# Can I recover the strength of the geminal triples source from post-CCSD(T) increments of N₂?

**Question**

I am treating N₂ at a fixed geometry with CCSD-F12 and want to know what the geminal doubles $T_2'$ do to the connected triples. I solve for $T_2$ and $T_2'$ once, freeze them, and then multiply $T_2'$ by a number $\lambda$ in the triples step alone. The value $\lambda=0$ gives the conventional triples and $\lambda=1$ the full geminal source.

The fourth-order triples energy is $E_T(\lambda)$. The fifth-order singles–triples term of (T) stays at its $\lambda=0$ value, so the increment beyond CCSD(T) is $\delta(\lambda)=E_T(\lambda)-E_T(0)$. These values are made up for this exercise. The differences were formed before rounding, and every entry was then rounded to 0.1 meV:

| Quantity | Value / meV |
|---|---|
| $E_T(0)$ | −500.7 |
| $\delta(-2)$ | 27.1 |
| $\delta(-1)$ | 15.0 |
| $\delta(1)$ | −17.9 |
| $\delta(2)$ | −38.8 |

How large are the triples that the geminals create, do they resemble the conventional ones, and how well do the rounded data fix the answer?

**Answer**

The increments are a quadratic in $\lambda$. Its two coefficients, with $E_T(0)$, give the size of the geminal source and its overlap with the conventional one.

### Where the triples come from

Take real canonical spin orbitals: $i,j,k$ occupied, $a,b,c$ virtual, and $a',b'$ in the complementary auxiliary basis (CABS), orthogonal to all the others. Let $F$ be the Fock operator and $\Phi=H-F$. The geminal doubles have amplitudes $u_{ij}^{aa'}$ and $u_{ij}^{a'b'}$, matrix elements of the correlation factor times the geminal coefficients. Pairs with both particles in the virtual space belong to $T_2$.

The triples amplitudes are

$$t_{ijk}^{abc}=-\frac{W_{ijk}^{abc}(\lambda)}{\Delta_{ijk}^{abc}},\qquad W(\lambda)=\langle{}_{ijk}^{abc}|[\Phi,T_2+\lambda T_2']|0\rangle=W_0+\lambda W',$$

with $\Delta_{ijk}^{abc}=\varepsilon_a+\varepsilon_b+\varepsilon_c-\varepsilon_i-\varepsilon_j-\varepsilon_k$. I assume that every virtual level lies above every occupied one, so $\Delta>0$.

To find $W'$, note that $T_2'\Phi|0\rangle$ still holds a CABS orbital and has no overlap with the target determinant. That leaves $\Phi T_2'|0\rangle$. By the Slater–Condon rules, $\Phi$ connects determinants that differ in at most two spin orbitals.

- A double with two CABS orbitals differs from the target in at least three, so it drops out.
- A double with one CABS orbital survives if both its holes are among $i,j,k$ and its virtual orbital is among $a,b,c$. For holes $i,j$ and virtual orbital $a$, $\Phi$ scatters $a'$ and the remaining electron $k$ into $b$ and $c$.

Hence

$$W'^{\,abc}_{\,ijk}=P(k/ij)\,P(a/bc)\sum_{a'}\langle bc\|a'k\rangle\,u_{ij}^{aa'} .$$

Here $\langle bc\|a'k\rangle=\langle bc|a'k\rangle-\langle bc|ka'\rangle$ in physicists' order, and $P(a/bc)f(abc)=f(abc)-f(bac)-f(cba)$, likewise for $P(k/ij)$. With $o$ occupied, $v$ virtual and $A$ CABS orbitals, the sum costs of order $o^3v^3A$ operations.

The mechanism continues upward. The term $\tfrac12[[\Phi,T_2'],T_2']$ contains products $\langle cd\|a'b'\rangle u_{ij}^{aa'}u_{kl}^{bb'}$. One integral ties two geminal pairs together, which gives a source of connected quadruples proportional to $\lambda^2$. The energy $E_T$ analysed here contains the triples alone.

### The forward model

The triples energy is the stationary value of $\sum(2tW+\Delta t^2)$ over distinct triples. Inserting $t=-W/\Delta$ gives $E_T=-\sum W^2/\Delta$, so

$$E_T(\lambda)=-(S_{00}+2\lambda S_{01}+\lambda^2S_{11}),$$

$$S_{00}=\sum\frac{W_0^2}{\Delta},\quad S_{01}=\sum\frac{W_0W'}{\Delta},\quad S_{11}=\sum\frac{W'^2}{\Delta}.$$

Because $\Delta>0$, these sums are inner products. They define a relative size and a cosine:

$$\rho=\sqrt{\frac{S_{11}}{S_{00}}},\qquad \kappa=\frac{S_{01}}{\sqrt{S_{00}S_{11}}},\qquad |\kappa|\le1 .$$

### Inverting the data

$E_T(0)$ gives $S_{00}=-E_T(0)$. For the other two, minimise $\sum_\lambda[\delta(\lambda)+2\lambda S_{01}+\lambda^2S_{11}]^2$. The chosen $\lambda$ values are symmetric about zero, so $\sum\lambda^3=0$ and the two conditions decouple:

$$S_{01}=-\frac{\sum\lambda\,\delta(\lambda)}{2\sum\lambda^2},\qquad S_{11}=-\frac{\sum\lambda^2\delta(\lambda)}{\sum\lambda^4}.$$

With $\sum\lambda^2$ = 10 and $\sum\lambda^4$ = 34, the table yields

- $S_{01}$ = 8.235 meV
- $S_{11}$ = 1.462 meV

All four residuals are smaller than half a rounding step, so the quadratic reproduces the table to its last digit.

### How the rounding errors carry through

Treat the rounding errors as independent and uniform over one step $h_r$. Each then has variance $\sigma^2=h_r^2/12$, and $\sigma$ = 0.029 meV. The estimators are linear in the data, so

$$\sigma_{01}^2=\frac{\sigma^2}{4\sum\lambda^2},\qquad \sigma_{11}^2=\frac{\sigma^2}{\sum\lambda^4},\qquad \sigma_{00}^2=\sigma^2 .$$

The covariance of $S_{01}$ and $S_{11}$ is proportional to $\sum\lambda^3$ and vanishes. Write $r_{xy}=\sigma_{xy}/S_{xy}$ for the relative errors. To first order,

$$\left(\frac{\sigma_\rho}{\rho}\right)^2=\frac{r_{11}^2+r_{00}^2}{4},\qquad
\left(\frac{\sigma_\kappa}{\kappa}\right)^2=r_{01}^2+\frac{r_{11}^2+r_{00}^2}{4}.$$

| Parameter | Inferred value | Standard error |
|---|---|---|
| $S_{00}$ / meV | 500.70 | 0.03 |
| $S_{01}$ / meV | 8.235 | 0.005 |
| $S_{11}$ / meV | 1.462 | 0.005 |
| $\rho$ | 0.05403 | 0.00009 |
| $\kappa$ | 0.3044 | 0.0005 |

The largest relative error is $r_{11}$, that of the curvature. This is where the points at $\lambda=\pm2$ help. From $\lambda=\pm1$ alone, $\sum\lambda^4=2$, and $\sigma_{11}$ would be larger by a factor of 4.12.

The errors of $\rho$ and $\kappa$ are also correlated, because both contain $S_{11}$:

$$\frac{\operatorname{cov}(\rho,\kappa)}{\rho\kappa}=\frac{r_{00}^2-r_{11}^2}{4}.$$

This is negative here: an error that raises $\rho$ through $S_{11}$ lowers $\kappa$. Their product $\rho\kappa=S_{01}/S_{00}$ is free of $S_{11}$.

### What the numbers say

At $\lambda=1$ the fitted increment splits into two parts:

- interference with the conventional triples, $-2S_{01}$ = -16.47 meV
- the geminal triples by themselves, $-S_{11}$ = -1.46 meV

Since $\kappa>0$, the two sources reinforce each other at $\lambda=1$, and the interference is the larger part.

$\lambda$ is varied in the plot of the fitted increment and its interference part, with $S_{01}$ = 8.235 meV and $S_{11}$ = 1.462 meV held fixed. The tabulated increments lie on the fitted curve, which bends below the straight interference line on both sides of $\lambda=0$. The gap between the two is the contribution of the geminal triples by themselves, $\lambda^2S_{11}$.

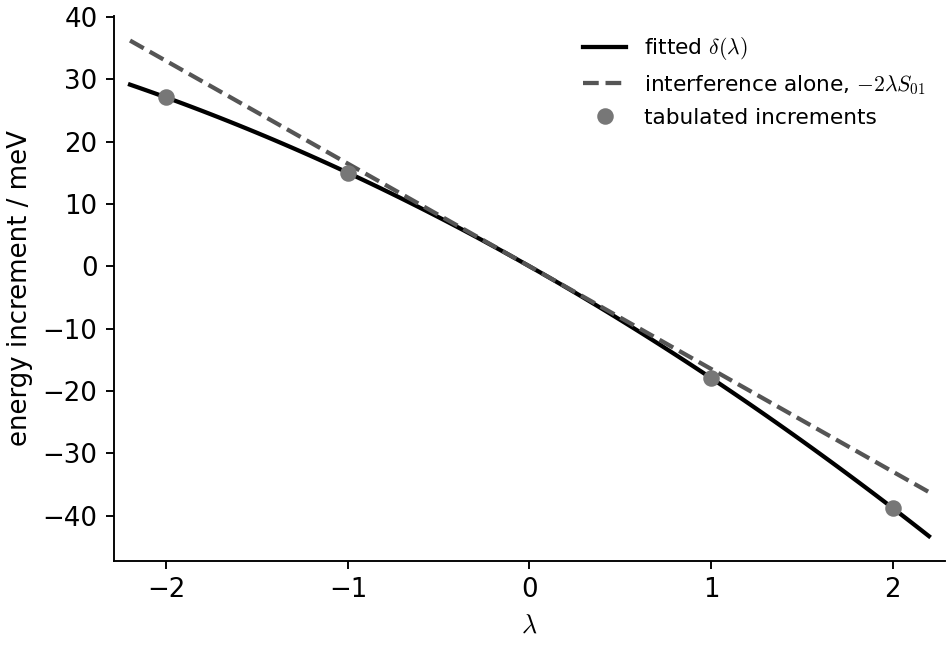

That does not make the geminal triples a scaled copy of the conventional ones. Split the source as $W'=(S_{01}/S_{00})W_0+W_\perp$, with $\sum W_0W_\perp/\Delta=0$. The perpendicular part carries the fraction $1-\kappa^2$ = 0.907 of $S_{11}$. So for these data, more than half of $S_{11}$ lies in a direction that no rescaling of the conventional triples can reach.

The increments fix $S_{01}$ and $S_{11}$, which are sums over all triples. They do not fix the individual amplitudes $u_{ij}^{aa'}$, since any change of $W'$ that preserves both sums leaves every $\delta(\lambda)$ unchanged.